# Why does a Dickson wordline pump have output resistance N/(fC) if its switches are ideal?

## Question

I am working through a model of the charge pump that supplies the boosted wordline voltage of a DRAM during self-refresh. It is a Dickson pump with $N$ stages, pumping capacitors $C$, supply voltage $V_{DD}$ and clock frequency $f$, and it feeds a load current $I$. For ideal switches "in the slow-switching limit" the output is supposed to be

$$V_{\rm out}=(N+1)V_{DD}-\frac{NI}{fC},$$

so that the pump acts as a source with internal resistance $N/(fC)$. I cannot reconstruct this, and four things bother me.

1. Why does the first term contain $N+1$ and the second $N$?
2. The output has ripple. Which voltage is meant by $V_{\rm out}$?
3. Ideal switches have no resistance. Where does the power lost in $N/(fC)$ go?
4. How slow is "slow"? Is a clock of 1 MHz with a load of a few microamperes covered?

Can someone derive it from the circuit, without skipping steps?

## Answer

The derivation rests on charge conservation. In the periodic state each pumping capacitor takes in and hands on the charge $I/f$ once per cycle, so its voltage swings by $I/(fC)$. Each stage therefore adds the clock amplitude minus this swing to the voltage it receives, and $N$ stages subtract $NI/(fC)$ in all. Sections 1 to 5 prove this, and sections 6 to 8 treat the ripple, the dissipation and the meaning of "slow".

### 1. Premises and conventions

**P1, circuit.** The nodes are numbered $0,1,\dots,N+1$, with $N\ge1$, and potentials are measured from ground. Node $0$ is an ideal supply at $V_{DD}$. Each node $k=1,\dots,N$ is the top plate of a linear capacitor $C$. Node $N+1$ is the output, with a reservoir capacitor $C_L$ to ground. Switch $S_k$ joins node $k-1$ to node $k$, so there are $N$ pumping capacitors and $N+1$ switches. The model has no other capacitance and no leakage.

**P2, clock.** Ideal drivers hold each bottom plate either at $0$ ("low") or at $V_c$ ("high"). The period $T=1/f$ has two equal halves. In half A the odd-numbered capacitors are low and the even-numbered ones are high. In half B the roles are exchanged. I keep $V_c$ separate from $V_{DD}$ until the end of section 5.

**P3, switches.** The odd-numbered switches are closed in half A and the even-numbered ones in half B. A closed switch is a resistance $r$ with no threshold voltage, an open switch passes no current, and operating a switch costs no energy. At each clock edge all switches are open for an interval whose length is taken to be zero.

**P4, slow switching.** The ideal switch is the limit $r\to0$ at fixed frequency, capacitances and load, so that $frC\to0$. Section 8 lifts this premise.

**P5, load.** The load draws a constant current $I>0$ from the output, small enough that the output potential stays positive.

Let $u_k$ be the voltage across capacitor $k$, top plate minus bottom plate, so that its top plate carries the charge $Cu_k$. Node $k$ is at $u_k$ when the capacitor is low and at $u_k+V_c$ when it is high. The output voltage is $u_{N+1}$. Charge passing through a switch counts as positive toward the output.

Two facts follow from P2 and P3. First, a clock edge leaves every $u_k$ unchanged, because the top plates are isolated while it occurs. Second, a low capacitor $k$ is connected backward through $S_k$, and a high one is connected forward through $S_{k+1}$. In either half the chain thus falls apart into separate pairs of nodes, and each pair can be solved by itself.

### 2. What one closing switch does

Let a switch join the top plates of two capacitors $C'$ and $C''$ whose bottom plates are held at fixed potentials. Let $D$ be the potential of the first top plate minus that of the second, with initial value $D_0$. When a charge $q$ has passed, the first potential has fallen by $q/C'$ and the second has risen by $q/C''$. Together with Ohm's law this gives

$$r\frac{dq}{dt}=D=D_0-\frac{q}{C_s},\qquad \frac1{C_s}=\frac1{C'}+\frac1{C''}.$$

The solution with $q(0)=0$ is

$$D(t)=D_0\,e^{-t/(rC_s)},\qquad q(t)=C_sD_0\left(1-e^{-t/(rC_s)}\right).\tag{1}$$

A node held at fixed potential enters as a capacitor with $1/C'=0$. The series capacitance is therefore $C_s=C$ for $S_1$, $C_s=C/2$ for each of the $N-1$ inner switches $S_2,\dots,S_N$, and $C_s=CC_L/(C+C_L)$ for $S_{N+1}$.

None of these exceeds $C$, so every time constant is at most $rC$. Under P4 each transfer is then complete: the two nodes reach the same potential, and the charge moved is $q=C_sD_0$. The heat released in the switch is

$$E=\int_0^\infty\frac{D^2}{r}\,dt=\frac12C_sD_0^2=\frac{q^2}{2C_s}.\tag{2}$$

This does not depend on $r$, so it survives the limit $r\to0$.

The last switch also carries part of the load current. After its transient, $C$ and $C_L$ discharge at the same rate, and the share supplied by $C$ is $IC/(C+C_L)$. The voltage drop and the heat caused by this bounded current are proportional to $r$ and vanish under P4.

### 3. The pump settles into a unique periodic state

Each half cycle changes the voltages $u_1,\dots,u_{N+1}$ by linear rules, with constant terms supplied by $V_{DD}$, $V_c$ and $I$. One full cycle is therefore an affine map of the voltage vector, $u\mapsto Mu+g$, with a fixed matrix $M$ and a fixed vector $g$.

Take two runs of the same pump with different initial voltages, and call their differences $\delta_k$. The constant terms cancel, so the $\delta_k$ behave as the voltages of the same circuit with $V_{DD}=V_c=I=0$. In particular $\delta_0=0$. Define

$$W=\frac12C\sum_{k=1}^{N}\delta_k^2+\frac12C_L\,\delta_{N+1}^2 .$$

This is the stored energy of a circuit in which no source does work. By (2), closing $S_k$ lowers it by $\tfrac12C_s(\delta_{k-1}-\delta_k)^2$, so $W$ cannot grow.

Suppose $W$ is unchanged over a full cycle. Then no switch has moved any charge, and $\delta_{k-1}=\delta_k$ for all $N+1$ switches. Since $\delta_0=0$, all the differences vanish. For any nonzero difference, therefore, one cycle lowers $W$ strictly.

The value of $W$ after one cycle is a continuous function on the closed and bounded set of differences with $W=1$. By the extreme value theorem it has a maximum $\rho$ there, and we have just shown that $\rho<1$. By linearity each cycle multiplies any $W$ by at most $\rho$. The cycle map is thus a contraction in the norm $\sqrt W$, and Banach's fixed-point theorem gives it a unique fixed point that is approached from any initial state. From here on the pump is in this periodic state.

### 4. Every switch passes the same charge

Let $Q_k$ be the charge that passes through $S_k$ in one cycle. The top plate of capacitor $k$ gains $Q_k$ and loses $Q_{k+1}$. Its charge is the same after a full period, so $Q_k=Q_{k+1}$ for $k=1,\dots,N$.

The reservoir gains $Q_{N+1}$ and loses $IT$ to the load, and its charge is periodic too. Hence

$$Q_1=Q_2=\dots=Q_{N+1}=Q=\frac If.\tag{3}$$

Let $a_k$ be the value of $u_k$ at the end of the half in which capacitor $k$ is low, and $b_k$ its value at the end of the half in which it is high. Between these two instants the capacitor hands on the charge $Q$, so

$$b_k=a_k-\frac QC.\tag{4}$$

### 5. Climbing the chain

At the end of each half, the two nodes joined by a closed switch are at the same potential. There are three kinds of switch to consider.

Switch $S_1$ joins the supply to capacitor 1 while that capacitor is low:

$$a_1=V_{DD}.\tag{5}$$

For $k=1,\dots,N-1$, switch $S_{k+1}$ joins capacitor $k$, which is high, to capacitor $k+1$, which is low:

$$a_{k+1}=b_k+V_c.\tag{6}$$

Switch $S_{N+1}$ joins capacitor $N$, which is high, to the output. Write $V_*$ for the output voltage at the instant this switch opens:

$$V_*=b_N+V_c.\tag{7}$$

Substituting (4) into (6) gives $a_{k+1}=a_k+V_c-Q/C$. This is an arithmetic progression whose first term is fixed by (5):

$$a_k=V_{DD}+(k-1)\left(V_c-\frac QC\right).\tag{8}$$

Equations (4) and (7) add the same step once more. With $Q=I/f$ from (3),

$$V_*=V_0-\frac{NI}{fC},\qquad V_0=V_{DD}+NV_c.\tag{9}$$

If the clock drivers run from the same supply, $V_c=V_{DD}$, and

$$\boxed{V_*=(N+1)V_{DD}-\frac{NI}{fC}}\tag{10}$$

This answers your first question. The unloaded voltage $V_0$ consists of the supply, counted once, and $N$ lifts by the clock. The loss consists of one swing $Q/C$ for each of the $N$ capacitors. The supply contributes to the first count and not to the second, because its voltage does not fall when it delivers charge.

### 6. Which output voltage the formula gives

Equation (10) holds for any $C_L$, and it refers to one instant of the cycle. The rest of the waveform follows from P5. During each half the load removes the charge $Q/2$.

While $S_{N+1}$ is open, the reservoir feeds the load alone. The output falls linearly from $V_*$ to

$$V_{\min}=V_*-\frac{Q}{2C_L}.\tag{11}$$

When $S_{N+1}$ closes, the output jumps up. It then falls linearly while $C$ and $C_L$ feed the load together, and it ends this half at $V_*$. It must therefore have started the half at

$$V_{\max}=V_*+\frac{Q}{2(C+C_L)}.\tag{12}$$

Charge conservation across the jump confirms this. Just before the switch closes, node $N$ is at $a_N+V_c=V_*+Q/C$, by (4) and (7), and the output is at $V_{\min}$. Their common potential afterwards is the capacitance-weighted mean,

$$\frac{C\,(V_*+Q/C)+C_L\left(V_*-Q/(2C_L)\right)}{C+C_L}=V_*+\frac{Q}{2(C+C_L)}.$$

The peak-to-peak ripple is the difference of (12) and (11):

$$\Delta V=\frac{I}{2f}\left(\frac1{C_L}+\frac1{C+C_L}\right).\tag{13}$$

The mean of a linear ramp is the mean of its end values, and the two ramps last equally long. The time-averaged output is therefore

$$\bar V=\frac{V_{\max}+2V_*+V_{\min}}{4}=V_*-\frac{I}{f}\,\frac{C}{8C_L(C+C_L)}.\tag{14}$$

Define the output resistance as $R_{\rm out}=-d\bar V/dI$ at fixed supply and clock. Equations (9) and (14) are linear in $I$, so $\bar V=V_0-R_{\rm out}I$, with

$$R_{\rm out}=\frac{N}{fC}+\frac{C}{8fC_L(C+C_L)}.\tag{15}$$

The second term divided by the first is $C^2/[8NC_L(C+C_L)]$, which is less than $(C/C_L)^2/(8N)$. As $C_L/C\to\infty$ at fixed $C$, this term and the ripple both vanish. The output is then the constant voltage $V_{\rm out}=V_*$, and

$$\boxed{R_{\rm out}=\frac{N}{fC}}\tag{16}$$

So your $V_{\rm out}$ is the output at the moment the last switch opens, for any reservoir. In the limit of a large reservoir it is also the mean output.

### 7. Where the power goes

First count the energy delivered in one cycle. The supply passes the charge $Q$ through $S_1$ and does the work $QV_{DD}$.

While capacitor $k$ is high, its top plate loses $Q$, so its bottom plate gains $Q$. The driver supplies this charge at the potential $V_c$ and does the work $QV_c$. While the capacitor is low, the same charge returns to ground at zero potential. The clock edges move no charge, since they leave $u_k$ unchanged. Adding the supply and the $N$ drivers, and multiplying by $f$, gives the input power

$$P_{\rm in}=(V_{DD}+NV_c)\,I=V_0I.\tag{17}$$

For $V_c=V_{DD}$ the supply thus provides a mean current $(N+1)I$, drivers included. The load receives $\bar VI$, so the efficiency is $\eta=\bar V/V_0$.

Now count the heat switch by switch, using (2). Switch $S_1$ moves the charge $Q$ with $C_s=C$, and each inner switch moves $Q$ with $C_s=C/2$:

$$E_1=\frac{Q^2}{2C},\qquad E_2=\dots=E_N=\frac{Q^2}{C}.\tag{18}$$

The last switch closes on the difference between $V_*+Q/C$ and $V_{\min}$, which is $D_0=Q/C+Q/(2C_L)$. Using $(2C_L+C)^2=4C_L(C+C_L)+C^2$,

$$E_{N+1}=\frac{Q^2(2C_L+C)^2}{8CC_L(C+C_L)}=\frac{Q^2}{2C}+\frac{Q^2C}{8C_L(C+C_L)}.\tag{19}$$

The two end switches contribute $Q^2/(2C)$ each and the $N-1$ inner ones $Q^2/C$ each, which makes $NQ^2/C$. The reservoir term of (19) comes in addition. With $Q=I/f$, the mean heating power is

$$f\sum_{k=1}^{N+1}E_k=I^2\left[\frac{N}{fC}+\frac{C}{8fC_L(C+C_L)}\right]=I^2R_{\rm out}.\tag{20}$$

This equals $P_{\rm in}-\bar VI$, as conservation of energy requires in a periodic state. The power $I^2R_{\rm out}$ is therefore heat in the switches. Lowering $r$ raises the initial heating rate $D_0^2/r$ and shortens the transient in the same proportion, which is why $r$ is absent from the result.

### 8. How slow is slow

Now drop P4 and keep $r$ finite. Take the large-reservoir limit, so that the output is a constant $V_{\rm out}$ and $C_s=C$ for the last switch. Define

$$x=\frac{T/2}{rC}=\frac{1}{2frC}.$$

A switch conducts for the time $T/2$. The exponent in (1) then reaches $x_k=x$ for the two end switches and $x_k=2x$ for the inner ones.

Equations (3) and (4) still hold in the periodic state, because they follow from charge conservation. What changes is that switch $S_k$ opens with a residual voltage $\varepsilon_k=D_0e^{-x_k}$ across it. By (1) it has passed the charge $Q=C_sD_0(1-e^{-x_k})$. Eliminating $D_0$ gives

$$\varepsilon_k=\frac{Q}{C_s}\,\frac{1}{e^{x_k}-1}.$$

Each of the equations (5), (6) and (7) now has the residual of its switch subtracted on the right. Climbing the chain as before,

$$V_{\rm out}=V_0-\frac{NQ}{C}-\sum_{k=1}^{N+1}\varepsilon_k .$$

Every residual is proportional to $I$, so the pump is again a source $V_0$ behind a resistance:

$$R_{\rm out}=\frac1{fC}\left[N+\frac{2}{e^{x}-1}+\frac{2(N-1)}{e^{2x}-1}\right].\tag{21}$$

With the identity $\coth y=1+2/(e^{2y}-1)$ this becomes

$$R_{\rm out}=\frac{1}{fC}\left[\coth\frac x2+(N-1)\coth x\right].\tag{22}$$

For $x\gg1$ the excess over $N/(fC)$ in (21) falls off as $e^{-x}$. For $x\to0$, using $\coth y\to1/y$, equation (22) tends to $2(N+1)r$, which is independent of the clock frequency.

"Slow" therefore means $2frC\ll1$: half a period must span many time constants $rC$. The load current does not enter this condition.

The range of validity is now fixed by the premises used. Equation (10) holds in the periodic state under P1 to P5 with $V_c=V_{DD}$. Equation (16) needs $C_L/C\to\infty$ as well. Equation (15) covers a finite reservoir with ideal switches, and equation (21) covers resistive switches with a large reservoir.

### 9. Numerical illustration: a self-refresh pump

Take a clock of $f$ = 1 MHz and a load of $I$ = 5 µA. The remaining values are assumed parameters of a model pump: $N$ = 3 stages, $V_{DD}=V_c$ = 1.2 V, $C$ = 10 pF, $C_L$ = 100 pF, a switch resistance $r$ = 5 kΩ for the test of slow switching, and a required wordline supply $V_{\rm req}$ = 3.0 V. The results are those of this model.

**Output voltage and resistance.** The charge per cycle is $Q$ = 5 pC, so each capacitor swings by $Q/C$ = 0.500 V. Equations (4) and (8) give the node potentials:

| Node $k$ | End of low half, $a_k$ (V) | Just after the lift, $a_k+V_c$ (V) | End of high half, $b_k+V_c$ (V) |
|---|---|---|---|
| 1 | 1.20 | 2.40 | 1.90 |
| 2 | 1.90 | 3.10 | 2.60 |
| 3 | 2.60 | 3.80 | 3.30 |

The unloaded voltage is $V_0$ = 4.80 V, and the resistance is $N/(fC)$ = **300 kΩ**. The load lowers the output by 1.50 V, so (10) gives $V_*$ = **3.30 V**.

**Ripple.** By (11) to (13) the output moves between 3.275 V and 3.323 V, a ripple of 47.7 mV. By (14) its mean lies 0.568 mV below $V_*$. The reservoir term of (15) is 114 Ω.

**Slow switching.** The assumed switch resistance gives $x$ = 10, and the excess resistance in (21) is 9.08 Ω. This excess and the reservoir term are each less than a thousandth of $N/(fC)$.

The output resistance (21) for a large reservoir is plotted against the clock frequency, with $N$ = 3, $C$ = 10 pF and $r$ = 5 kΩ held fixed. It follows $N/(fC)$ at low frequencies and levels off at $2(N+1)r$ = 40 kΩ at high ones. The two limits cross at 7.5 MHz, and the 1 MHz clock lies well on the slow side.

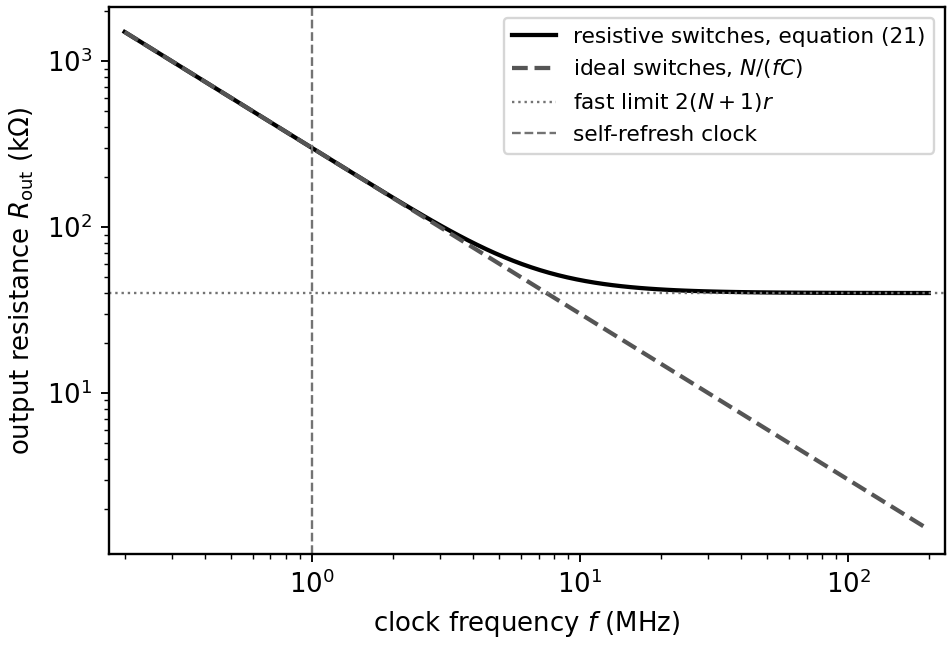

**Power.** With ideal switches the pump draws a mean current of 20 µA from the supply, or 24 µW. The load receives 16.5 µW, and the switches turn 7.50 µW into heat. The efficiency is 68.7 %.

**Largest load.** The output stays at or above the required level throughout the cycle if $V_{\min}\ge V_{\rm req}$. By (9) and (11) this condition reads

$$I\le I_{\max}=\frac{f\,(V_0-V_{\rm req})}{N/C+1/(2C_L)}.$$

For the model pump $I_{\max}$ = 5.90 µA, so at 1 MHz it carries the 5 µA load without falling below 3.0 V.